# Reading the matrix mass from a jump in slope

An electron in the ground state of a spherical quantum dot has one effective mass inside, $m_w$, and another in the surrounding matrix, $m_b$. We solve a one-band model for three dots with the same radius and well depth, changing only $m_b$. The plot shows how steeply the wave function $\psi$ falls, relative to its own size.

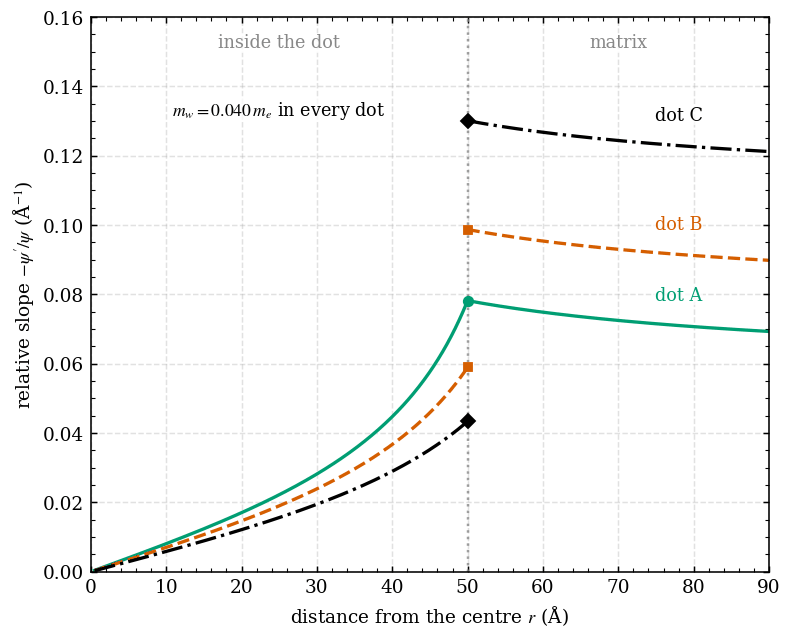

Start at the centre. A smooth, spherically symmetric $\psi$ is flat there, so every curve starts at zero. In the matrix, $\psi\propto e^{-\kappa r}/r$, where $\kappa$ is the decay constant. The relative slope is therefore $\kappa+1/r$, which sinks slowly towards $\kappa$.

At the boundary, $\psi$ itself is continuous. In this model the wave equation contains the derivative of $\psi'/m$, and a finite potential step allows no jump in that quantity. The slope must therefore change in proportion to the mass:

$$\frac{\text{upper marker}}{\text{lower marker}}=\frac{m_b}{m_w}.$$

For dot B, the squares give $0.099/0.059\approx1.68$, so $m_b\approx1.68\times0.040\,m_e\approx0.067\,m_e$. Neither the energy nor the well depth was needed.

Dot A's single marker fixes its matrix mass without any division. For dot C, divide the heights of the two diamonds: the ratio is close to a whole number, and multiplying it by $m_w$ gives the hidden mass.